# Why does a secondary electron escape its parent ion with probability $e^{-r_c/r_0}$?

**Question**

I am modelling EUV exposure of a polymer resist on a substrate cooled to 150 K. A photon ionises the resist, and the secondary electron loses its excess energy until it is thermalised at a distance $r_0$ from the positive ion it left behind. No field is applied, and the electron recombines as soon as it touches the ion. For a point-like ion I was given the escape probability

$$
p=\exp\left(-\frac{r_c}{r_0}\right),\qquad r_c=\frac{e^2}{4\pi\varepsilon_0\varepsilon_r k_BT}.
$$

This looks like a Boltzmann factor, but a recombining pair is not in equilibrium. Where does the formula come from? Why does the diffusion coefficient drop out? And if I cool the resist from 300 K to 150 K, do I lose half of the escaping electrons, or more?

---

**Answer**

The formula is the solution of a first-passage problem: does a diffusing electron, pulled inwards by the ion, ever reach it? I first solve the problem for an ion of finite contact radius $a$, then let $a$ go to zero. The Boltzmann form turns out to rest on a special property of the Coulomb potential, shown in section 7.

## 1. Premises and conventions

- **One isolated pair.** The ion has charge $+e$ and the electron $-e$, with $e>0$. They sit in an unbounded, homogeneous, isotropic medium of relative permittivity $\varepsilon_r$. There is no applied field and no other charge.
- **Thermalised, overdamped motion.** The electron diffuses with a constant coefficient $D$ in a medium of uniform temperature $T$. Its drift velocity is its mobility per unit force times the force, and the Einstein relation sets that mobility to $D/(k_BT)$.
- **Full recombination at contact.** The electron is removed when the separation $r$ first reaches $a$, where $0<a<r_0$. No other process removes it.
- **Point-sink limit.** At the end, $a\to0$.

"Escape" means that contact never happens, however long one waits. The escape yield is the fraction of such pairs that escape.

With the energy set to zero at infinite separation, the interaction energy is

$$
V(r)=-\frac{e^2}{4\pi\varepsilon_0\varepsilon_r r}.
$$

Dividing by $k_BT$ gives the dimensionless energy

$$
U(r)=\frac{V(r)}{k_BT}=-\frac{r_c}{r}.
$$

So $r_c$, the Onsager radius, is the separation at which the attraction energy has magnitude $k_BT$.

## 2. The equation of motion

The force on the electron is $-\nabla V$. Multiplying by $D/(k_BT)$ gives the drift velocity $-D\nabla U$. Adding the thermal noise, the separation vector $\mathbf R$ obeys

$$
d\mathbf R=-D\,\nabla U\,dt+\sqrt{2D}\,d\mathbf W,
$$

where the three components of $\mathbf W$ are independent Wiener processes, each of variance $t$. Each Cartesian component of the noise then contributes a variance $2Dt$, which is the definition of $D$.

Nothing changes if the ion diffuses too, with independent noise. The forces on the two particles are opposite, so their drifts add in the relative coordinate, and so do their noise variances. The equation above then holds with $D$ equal to the sum of the two diffusion coefficients.

## 3. A quantity whose mean does not change

Enclose the starting point in a shell $a<r<b$, with $b>r_0$. I look for a smooth function $u(\mathbf R)$ whose average stays constant while the electron is inside the shell. Itô's formula, with $dR_i\,dR_j=2D\,\delta_{ij}\,dt$, gives

$$
du=D\left(\nabla^2u-\nabla U\cdot\nabla u\right)dt+\sqrt{2D}\,\nabla u\cdot d\mathbf W .
$$

The noise term has zero mean. The average is therefore constant if the bracket vanishes:

$$
\nabla^2u-\nabla U\cdot\nabla u=0 .
$$

The shell and the potential are spherically symmetric, so take $u=u(r)$. The Laplacian becomes $u''+2u'/r$, and $U'=r_c/r^2$. Hence

$$
u''+\left(\frac{2}{r}-\frac{r_c}{r^2}\right)u'=0 .
$$

The sign of the second term in the bracket carries the physics: the drift points inwards and opposes the outward geometrical term $2/r$.

To integrate, multiply by $r^2e^{r_c/r}$. The derivative of this factor is

$$
\frac{d}{dr}\left(r^2e^{r_c/r}\right)=(2r-r_c)\,e^{r_c/r}
=r^2e^{r_c/r}\left(\frac2r-\frac{r_c}{r^2}\right),
$$

so the equation is a total derivative:

$$
\frac{d}{dr}\left(r^2e^{r_c/r}\,u'\right)=0
\quad\Longrightarrow\quad
u'=C\,\frac{e^{-r_c/r}}{r^2}.
$$

Since $\dfrac{d}{dr}e^{-r_c/r}=\dfrac{r_c}{r^2}e^{-r_c/r}$, a second integration gives

$$
u(r)=A+B\,e^{-r_c/r},\qquad B=\frac{C}{r_c}.
$$

Now choose the boundary values $u(a)=0$ and $u(b)=1$. They fix both constants:

$$
u(r)=\frac{e^{-r_c/r}-e^{-r_c/a}}{e^{-r_c/b}-e^{-r_c/a}} .
\tag{1}
$$

## 4. Why this function is a probability

The electron must leave the shell sooner or later. To see this, take a time interval $\tau$. Inside the shell the drift speed is at most $Dr_c/a^2$. If the noise displacement along one fixed axis exceeds $2b+Dr_c\tau/a^2$, the total displacement along that axis exceeds $2b$, the diameter of the outer sphere, and the electron has left. A Gaussian displacement does this with some probability $\eta>0$, wherever the electron was at the start of the interval. The chance of still being inside after $n$ intervals is therefore at most $(1-\eta)^n$, which tends to zero.

Inside the shell $u$ and its gradient are bounded, so the mean of $u$ is conserved up to the moment of exit. Its initial value is $u(r_0)$. At exit it is 0 on the inner sphere and 1 on the outer one. Therefore

$$
u(r_0)=0\cdot P(\text{exit at }a)+1\cdot P(\text{exit at }b)=P(b\text{ is reached before }a).
$$

The diffusion coefficient multiplies both terms of the averaged equation, so it cancels. It sets how fast the contest between the two spheres is decided, but not who wins.

## 5. Moving the outer sphere to infinity

As $b$ grows, the event "$b$ is reached before $a$" becomes more demanding, because a continuous path must cross every smaller sphere first. Its probability decreases to the probability that every radius is reached before contact.

This limiting event is the same as escape, apart from cases of zero probability:

- Outside the contact sphere the drift speed is bounded, so no path runs off to infinity in a finite time. If every radius is reached before contact, contact has no finite time left at which to occur.
- Conversely, a path that never makes contact must still leave every shell, and it can do so only through the outer sphere.

With $e^{-r_c/b}\to1$, equation (1) gives the escape probability for finite contact radius:

$$
p_a(r_0)=\frac{e^{-r_c/r_0}-e^{-r_c/a}}{1-e^{-r_c/a}} .
\tag{2}
$$

Equation (2) also shows that an escaped electron really separates from its ion. Replace the contact sphere by a sphere of any fixed radius $s$, and start at $b>s$. The chance of ever coming back to $s$ is

$$
1-p_s(b)=\frac{1-e^{-r_c/b}}{1-e^{-r_c/s}},
$$

which tends to zero as $b\to\infty$.

## 6. The point-sink limit

For an attractive ion $r_c>0$, so $e^{-r_c/a}\to0$ as $a\to0$. Equation (2) becomes

$$
\boxed{\,p(r_0)=\exp\left(-\frac{r_c}{r_0}\right)\,}
\tag{3}
$$

The difference between the two results follows by subtraction:

$$
p-p_a=\frac{e^{-r_c/a}\,(1-p)}{1-e^{-r_c/a}} .
\tag{4}
$$

It is positive: a finite contact sphere catches some electrons that the point sink would have let go.

A useful comparison is the uncharged sink. Keep $a$ fixed in equation (2) and let $r_c\to0$. Expanding the exponentials to first order, the numerator becomes $r_c(1/a-1/r_0)$ and the denominator $r_c/a$, so

$$
p_a\to1-\frac{a}{r_0}.
$$

If $a$ now goes to zero, the escape probability becomes 1: free diffusion in three dimensions misses a point. With the Coulomb attraction switched on, the point sink keeps a finite catch, $1-e^{-r_c/r_0}$. The length that controls recombination is then $r_c$ rather than the size of the ion.

Note that $r_c$ is not a boundary between captured and free electrons. One that starts at $r_0=r_c$ escapes with probability $1/e$.

## 7. Why it looks like a Boltzmann factor

Equation (3) can be written as $p=e^{U(r_0)}=e^{V(r_0)/k_BT}$. To see why, insert $u=e^{U}$ into the equation of section 3 without assuming a form for $U$. We have $\nabla e^U=e^U\nabla U$, and so

$$
\nabla^2e^U-\nabla U\cdot\nabla e^U
=e^U\left(\nabla^2U+|\nabla U|^2-|\nabla U|^2\right)
=e^U\,\nabla^2U .
$$

For the Coulomb potential $\nabla^2U=0$ everywhere except at the ion. Thus $e^U$ has a constant mean along the motion. It equals 1 at infinity and tends to 0 at the attractive point charge, which are the boundary values of an escape probability.

So no equilibrium between bound and free pairs was assumed. The Boltzmann form appears because the potential obeys Laplace's equation. If $\nabla^2U$ does not vanish between the ion and infinity, $e^U$ fails to solve the equation.

## 8. A second route: count the currents

The same answer follows from the concentration of electrons, which provides a check on equation (2).

Imagine many independent copies of the pair. Electrons are released evenly over the sphere $r=r_0$ at a constant total rate, and they do not interact with each other. In the steady state a rate $S_{\rm in}$ flows to the contact sphere and a rate $S_{\rm out}$ flows to infinity. The escape probability is $S_{\rm out}/(S_{\rm in}+S_{\rm out})$.

Let $n(r)$ be the concentration. The outward current density is the sum of diffusion and drift:

$$
j=-D\left(n'+nU'\right)=-D\,e^{-U}g',\qquad g=n\,e^{U}.
$$

**Outside $r_0$**, conservation of electrons gives $4\pi r^2j=S_{\rm out}$, so $g'=-S_{\rm out}\,e^{-r_c/r}/(4\pi Dr^2)$. Integrating from $r_0$ to infinity, with $g(\infty)=0$,

$$
g(r_0)=\frac{S_{\rm out}}{4\pi Dr_c}\left(1-e^{-r_c/r_0}\right).
$$

**Inside $r_0$**, the current runs inwards, so $4\pi r^2j=-S_{\rm in}$. Integrating from $a$ to $r_0$, with $g(a)=0$ because contact removes the electron,

$$
g(r_0)=\frac{S_{\rm in}}{4\pi Dr_c}\left(e^{-r_c/r_0}-e^{-r_c/a}\right).
$$

The concentration is continuous at $r_0$, so the two expressions are equal. Hence

$$
\frac{S_{\rm out}}{S_{\rm in}}=\frac{e^{-r_c/r_0}-e^{-r_c/a}}{1-e^{-r_c/r_0}} .
$$

Adding numerator and denominator gives $1-e^{-r_c/a}$, and therefore

$$
\frac{S_{\rm out}}{S_{\rm in}+S_{\rm out}}
=\frac{e^{-r_c/r_0}-e^{-r_c/a}}{1-e^{-r_c/a}},
$$

in agreement with equation (2). Again $D$ cancels, this time because both expressions for $g(r_0)$ contain the same factor $1/D$.

## 9. What cooling and a spread of distances do

**Cooling.** Suppose that $r_0$ and $\varepsilon_r$ do not change with temperature. Then $\ln p$ is proportional to $-1/T$, and for two temperatures $T_1$ and $T_2$

$$
p(T_2)=p(T_1)^{\,T_1/T_2}.
\tag{5}
$$

Halving the absolute temperature *squares* the escape probability. That answers your last question: the yield is halved if it was one half to begin with, and it falls by a larger factor if it was smaller.

**Spread of distances.** If the thermalisation distances have a probability density $f(r_0)$, the yield is the average

$$
\Phi=\int_0^\infty f(r_0)\,e^{-r_c/r_0}\,dr_0 .
$$

Inserting the mean distance into equation (3) is not the same thing. The second derivative is

$$
\frac{d^2p}{dr_0^2}=\frac{r_c\,(r_c-2r_0)}{r_0^4}\,e^{-r_c/r_0},
$$

which is positive for $r_0<r_c/2$. If all distances lie in that range, $p$ is convex there, and Jensen's inequality gives $\Phi\ge p(\langle r_0\rangle)$. The electrons that happen to stop far out then raise the yield by more than those that stop close in lower it.

## 10. Numerical illustration: resist at 150 K

Take a model resist film at the temperature of its cooled substrate, $T=$ 150 K. I assume a relative permittivity $\varepsilon_r=$ 3 and a single thermalisation distance $r_0=$ 5 nm. The numbers below belong to this model, not to a particular resist.

1. The thermal energy is $k_BT=$ 12.9 meV.
2. The Onsager radius is $r_c=$ 37.1 nm. The starting distance is less than half of it, so this model lies in the convex range of section 9.
3. The attraction energy at the start is $|V(r_0)|=$ 96.0 meV, which is $r_c/r_0=$ 7.43 times $k_BT$.
4. Equation (3) gives the escape probability $p=$ 5.95 × 10⁻⁴, or one escape in about 1680 pairs.

To test the point-sink limit, assume a contact radius $a=$ 0.5 nm. Equation (4), divided by $p$, gives a relative reduction of the yield by 9.4 × 10⁻³⁰. The printed value of $p$ is unaffected.

At 300 K, with the same $r_0$ and $\varepsilon_r$, the model gives $p=$ 0.0244. Its square is the value at 150 K, as equation (5) requires. Cooling this model resist therefore reduces the escape yield by a factor of 41.0, not by a factor of 2.

Escape at 150 K is compared with escape at 300 K in the figure, which plots equation (3) against the thermalisation distance $r_0$ with $\varepsilon_r=$ 3 at both temperatures. On the logarithmic scale the curves lie far apart at small $r_0$ and draw together as $r_0$ grows, so cooling costs the largest factor when the electrons stop close to the ion. The vertical line marks the distance used above, $r_0=$ 5 nm.

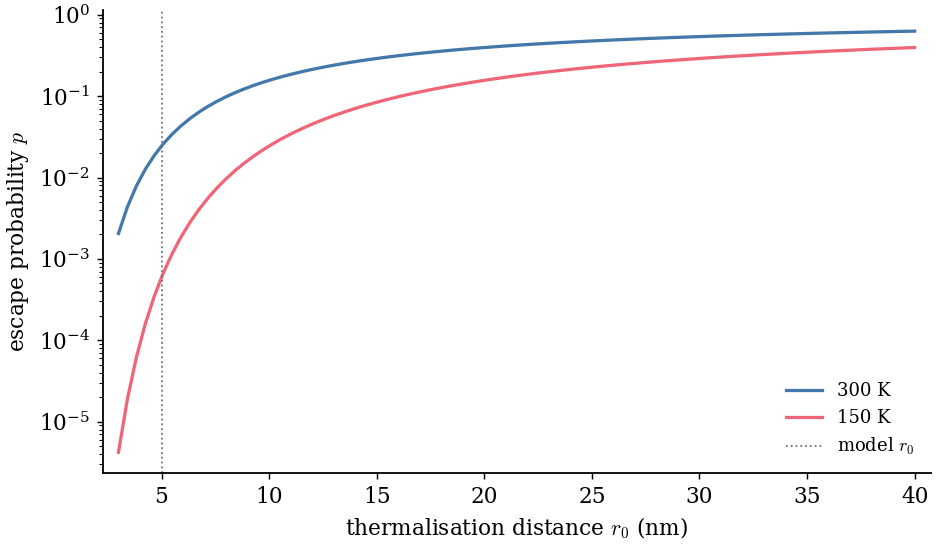

